\section*{Question: does the current at a carbon fibre ever become steady?}

A carbon fibre 7 $\mu$m in diameter is stretched between two parallel insulating walls, at right angles to both, in an unstirred solution of $\mathrm{Ru(NH_3)_6^{3+}}$. The walls are 5 mm apart and the bulk concentration is 1 mol/m$^3$. At $t=0$ I step the potential so far that every ion reaching the fibre is reduced to $\mathrm{Ru(NH_3)_6^{2+}}$. Is there a steady current to wait for? If not, what is the current after 1, 10 and 100 s? I may later replace the fibre by a flat metal line inlaid flush in an oxide surface. What radius should I put into the formula then?

\section*{Answer}

There is no steady current to wait for. At long times the current of a cylinder of radius $a$ and length $\ell$ falls as the reciprocal of a logarithm,
\begin{equation}
I(t)\simeq\frac{4\pi nFDc_b\ell}{\ln(4Dt/a^2)-\gamma},
\end{equation}
and an inlaid band of width $w$ behaves as a half cylinder of radius $w/4$. The six problems below build this up, each followed by its solution.

\textbf{Premises and conventions.} The reactant moves by diffusion alone, with constant diffusion coefficient $D$. Its concentration $c$ equals $c_b$ everywhere at $t=0$ and is zero at the electrode for $t>0$. The solution extends without bound away from the electrode. The walls are impermeable, so nothing varies along the length $\ell$ and the problem is two-dimensional. Reduction current counts as positive, $n$ electrons are transferred per ion, $F$ is Faraday's constant, $\ln$ is the natural logarithm and $\gamma$ is Euler's constant.

\subsection*{Problem 1: look for a steady state}

Suppose that a concentric cylinder of radius $R$ holds the concentration at $c_b$. Find the steady current at the fibre, and let $R$ grow without limit.

\textbf{Solution.} The steady axisymmetric diffusion equation is
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)=0,
\end{equation}
with the general solution $c=A+B\ln r$. The conditions $c(a)=0$ and $c(R)=c_b$ give
\begin{equation}
c=c_b\,\frac{\ln(r/a)}{\ln(R/a)}.
\end{equation}
The current is $nFD$ times the gradient at $r=a$ times the area $2\pi a\ell$:
\begin{equation}
I=\frac{2\pi nFDc_b\ell}{\ln(R/a)}.
\end{equation}
It tends to zero as $R\to\infty$. Without the outer cylinder, $A+B\ln r$ stays bounded at large $r$ if $B=0$ and not otherwise, and $B=0$ means zero current. A steady state that carries current therefore does not exist in the unbounded solution, and the time dependence has to be kept.

\subsection*{Problem 2: transform the time-dependent problem}

Use the scaled variables $T=Dt/a^2$, $\rho=r/a$ and $\theta=c/c_b$. Find the Laplace transform of the scaled gradient $g(T)=\partial\theta/\partial\rho$ at $\rho=1$.

\textbf{Solution.} In these variables the current is
\begin{equation}
I=nF\,(2\pi a\ell)\,D\,\frac{c_b}{a}\,g(T)=2\pi nFDc_b\ell\,g(T).
\end{equation}
Let $\bar\theta(\rho,p)=\int_0^\infty e^{-pT}\theta\,dT$. Since $\theta=1$ at $T=0$, the diffusion equation becomes
\begin{equation}
\frac{\partial^2\bar\theta}{\partial\rho^2}+\frac{1}{\rho}\frac{\partial\bar\theta}{\partial\rho}-p\,\bar\theta=-1.
\end{equation}
The solution that vanishes at $\rho=1$ and stays bounded at large $\rho$ is
\begin{equation}
\bar\theta=\frac{1}{p}\left[1-\frac{K_0(\sqrt p\,\rho)}{K_0(\sqrt p)}\right],
\end{equation}
where $K_0$ and $K_1$ are modified Bessel functions. With $K_0'=-K_1$ the transform of the gradient is
\begin{equation}
\bar g(p)=\frac{K_1(\sqrt p)}{\sqrt p\,K_0(\sqrt p)}.
\end{equation}

\subsection*{Problem 3: return to the time domain}

Write $g(T)$ as a real integral.

\textbf{Solution.} The inverse transform is an integral of $e^{pT}\bar g(p)/(2\pi i)$ along a vertical line to the right of $p=0$. The function $K_0(z)$ has no zeros for $|\arg z|\le\pi/2$, so $\bar g$ has no poles, and its one singular line is the cut along the negative real $p$ axis. The path can be folded onto this cut:
\begin{itemize}
\item The large arcs drop out by Jordan's lemma, since $\bar g$ behaves as $p^{-1/2}$ at large $|p|$.
\item The small circle around $p=0$ drops out because $p\,\bar g\to0$ there.
\end{itemize}
The values of $\bar g$ on the two edges of the cut are complex conjugates. With $p=u^2e^{i\pi}$ on the upper edge, this leaves
\begin{equation}
g(T)=-\frac{2}{\pi}\int_0^\infty u\,e^{-u^2T}\,\mathrm{Im}\,\frac{K_1(iu)}{iu\,K_0(iu)}\,du.
\end{equation}
On this edge
\begin{equation}
K_0(iu)=-\frac{i\pi}{2}\,[J_0(u)-iY_0(u)],\qquad K_1(iu)=-\frac{\pi}{2}\,[J_1(u)-iY_1(u)].
\end{equation}
The Wronskian $J_1Y_0-J_0Y_1=2/(\pi u)$ then gives
\begin{equation}
\mathrm{Im}\,\frac{K_1(iu)}{iu\,K_0(iu)}=-\frac{2}{\pi u^2\,[J_0^2(u)+Y_0^2(u)]},
\end{equation}
and so
\begin{equation}
g(T)=\frac{4}{\pi^2}\int_0^\infty\frac{e^{-u^2T}}{J_0^2(u)+Y_0^2(u)}\,\frac{du}{u}.
\end{equation}
This holds at every $T>0$ under the stated premises.

\subsection*{Problem 4: extract the long-time current}

Expand $g(T)$ for large $T$ in inverse powers of a logarithm, and fix the constant that stands beside $\ln(4T)$.

\textbf{Solution.} Collect the part of the integrand without the exponential in
\begin{equation}
\Phi(u)=\frac{4}{\pi^2}\int_0^u\frac{1}{J_0^2(v)+Y_0^2(v)}\,\frac{dv}{v}.
\end{equation}
Integrate by parts and substitute $z=u^2T$:
\begin{equation}
g(T)=\int_0^\infty e^{-z}\,\Phi\!\left(\sqrt{z/T}\right)dz.
\end{equation}
So $g$ is the average of $\Phi$ over the probability density $e^{-z}$. At large $T$ the argument of $\Phi$ is small over all but an exponentially small part of this weight. For small $v$,
\begin{equation}
J_0^2(v)+Y_0^2(v)\simeq1+\frac{4}{\pi^2}\left[\ln\frac v2+\gamma\right]^2,
\end{equation}
which makes the integral elementary:
\begin{equation}
\Phi(u)\simeq\frac{2}{\pi}\arctan\frac{\pi}{2y},\qquad y=-\ln\frac u2-\gamma.
\end{equation}
Now define
\begin{equation}
\Lambda=\ln(4T)-\gamma,\qquad \eta=\ln z+\gamma .
\end{equation}
At $u=\sqrt{z/T}$ we have $2y=\ln(4T)-\ln z-2\gamma=\Lambda-\eta$. Under the density $e^{-z}$ the mean of $\ln z$ is $-\gamma$ and its variance is $\pi^2/6$. Hence $\eta$ has mean zero, which is why $\Lambda$ contains $\gamma$ once. Expanding the arctangent gives
\begin{equation}
\Phi\simeq\frac{2}{\Lambda-\eta}-\frac{2\pi^2}{3(\Lambda-\eta)^3}.
\end{equation}
The ranges with $|\eta|>\Lambda/2$ contribute less than any power of $1/\Lambda$, so the expansion in $\eta/\Lambda$ may be averaged term by term. The first term yields $2/\Lambda+\pi^2/(3\Lambda^3)$ and the second $-2\pi^2/(3\Lambda^3)$. Their sum is
\begin{equation}
g(T)=\frac{2}{\Lambda}\left[1-\frac{\pi^2}{6\Lambda^2}+O(\Lambda^{-3})\right].
\end{equation}
Multiplication by $2\pi nFDc_b\ell$ gives the current:
\begin{equation}
I(t)=\frac{4\pi nFDc_b\ell}{\Lambda}\left[1-\frac{\pi^2}{6\Lambda^2}+O(\Lambda^{-3})\right],\qquad \Lambda=\ln\frac{4Dt}{a^2}-\gamma.
\end{equation}
Its leading term is the formula at the top. There is no term of relative order $1/\Lambda$, and this property fixes the constant $\gamma$.

Comparison of the leading term with Problem 1 shows what quasi-steady means here. The current equals that of a steady cell whose outer radius grows with time,
\begin{equation}
R(t)=2e^{-\gamma/2}\sqrt{Dt}.
\end{equation}

\subsection*{Problem 5: flatten the electrode}

A band of width $w$ lies flush in an insulating plane, with solution on one side. Show that at long times it acts as a half cylinder of radius $w/4$.

\textbf{Solution.} Let the band occupy $|x|<w/2$ on the line $y=0$, and map the solution side $y>0$ by
\begin{equation}
x+iy=\frac w4\left(\zeta+\frac1\zeta\right).
\end{equation}
The half circle $\zeta=e^{i\varphi}$, $0<\varphi<\pi$, becomes the band, since there $x=(w/2)\cos\varphi$ and $y=0$. The real axis with $|\zeta|>1$ becomes the insulator. A conformal map preserves both Laplace's equation and the condition of zero normal flux.

Take the Laplace transform in time with variable $s$, and set $q=\sqrt{s/D}$. For small $s$ there are two overlapping regions. At distances $r$ from the band centre that are much less than $1/q$, the transformed concentration obeys Laplace's equation to leading order. It vanishes on the band, so
\begin{equation}
\bar c=\frac{c_b}{s}\,B\ln|\zeta|\;\to\;\frac{c_b}{s}\,B\ln\frac{4r}{w}\qquad(r\gg w).
\end{equation}
The last form follows from $|\zeta|\to4r/w$ and is that of a half cylinder of radius $w/4$. At distances much greater than $w$ the solution is
\begin{equation}
\bar c=\frac{c_b}{s}\,[1-B\,K_0(qr)]\;\to\;\frac{c_b}{s}\left[1+B\left(\ln\frac{qr}{2}+\gamma\right)\right]\qquad(qr\ll1).
\end{equation}
The two forms agree in the overlap if
\begin{equation}
\frac1B=\ln\frac{8}{qw}-\gamma=\ln\frac{2}{q\,(w/4)}-\gamma.
\end{equation}
For a cylinder of radius $a$, Problem 2 gives $1/B=K_0(qa)\to\ln[2/(qa)]-\gamma$, which is the same expression with $a=w/4$.

It remains to count the flux. On the band $|d(x+iy)/d\zeta|=(w/2)\sin\varphi$, so the normal gradient of $B\ln|\zeta|$ is
\begin{equation}
\frac{B}{(w/2)\sin\varphi}=\frac{B}{\sqrt{w^2/4-x^2}}.
\end{equation}
Its integral across the band is $\pi B$, half of the $2\pi B$ of a full cylinder.

The diffusion operator with these boundary conditions is self-adjoint and has no growing modes, so the transformed current is analytic off the negative real $s$ axis, as for the cylinder. Its behaviour near $s=0$ then sets the long-time series, and Problem 4 carries over:
\begin{equation}
I_{\rm band}(t)\simeq\frac{2\pi nFDc_b\ell}{\ln(64Dt/w^2)-\gamma}.
\end{equation}

\subsection*{Problem 6: the carbon fibre and the inlaid line}

Evaluate the fibre current at the three times in the question, and compare the fibre with an inlaid metal line. Take an assumed diffusion coefficient of 800 $\mu$m$^2$/s for the ion.

\textbf{Solution.} The change of charge from $3+$ to $2+$ means $n=1$, and the radius is $a=$ 3.5 $\mu$m. The table lists the leading term, the two-term result of Problem 4, and the integral of Problem 3 evaluated numerically. Currents are in nA.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $\Lambda$ & leading term & two terms & integral\\
\hline
1 & 4.99 & 972 & 908 & 899\\
10 & 7.29 & 665 & 645 & 642\\
100 & 9.59 & 506 & 497 & 495\\
\hline
\end{tabular}
\end{center}

At 10 s the leading term exceeds the integral by 3.7\%, and the two-term result exceeds it by 0.48\%. The equivalent outer radius $R$ is then 134 $\mu$m. Between 10 and 100 s the time grows by a factor of 10, while the current given by the integral falls to 0.772 of its earlier value. These currents belong to the model with the assumed $D$.

Time $t$ runs along a logarithmic axis in the plot of the fibre current, with $a=$ 3.5 $\mu$m, $\ell=$ 5 mm, $c_b=$ 1 mol/m$^3$ and $D=$ 800 $\mu$m$^2$/s held fixed. The current given by the integral keeps falling, ever more slowly, without reaching a plateau. The leading term lies above it and approaches it at long times, while the two-term result follows it much more closely.

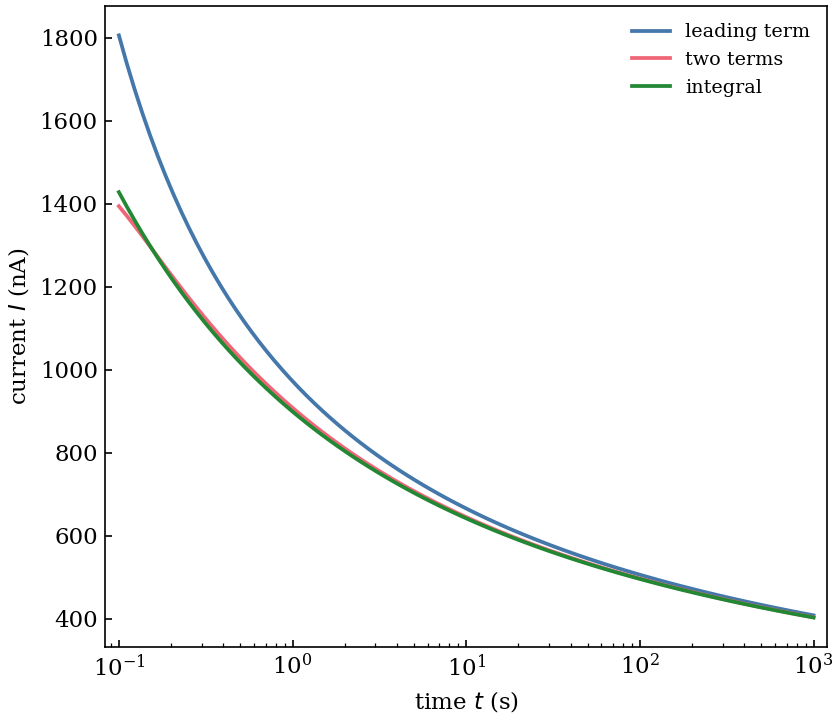

The leading term also gives a way to plot the data:
\begin{equation}
\frac1I\simeq\frac{\ln t+\ln(4D/a^2)-\gamma}{4\pi nFDc_b\ell}.
\end{equation}
To this order $1/I$ against $\ln t$ is a straight line, and its slope yields $D$ once $n$, $c_b$ and $\ell$ are known.

For the inlaid line, put $w/4$ in place of $a$ and halve the current. A line of width $4a=$ 14 $\mu$m and the same length has the same $\Lambda$ as the fibre, and so passes half its long-time current. Doubling that width lowers $\Lambda$ by $2\ln2$. At 10 s this raises the leading-term current of the line by a factor of 1.23, less than the factor of 2 by which the area grows.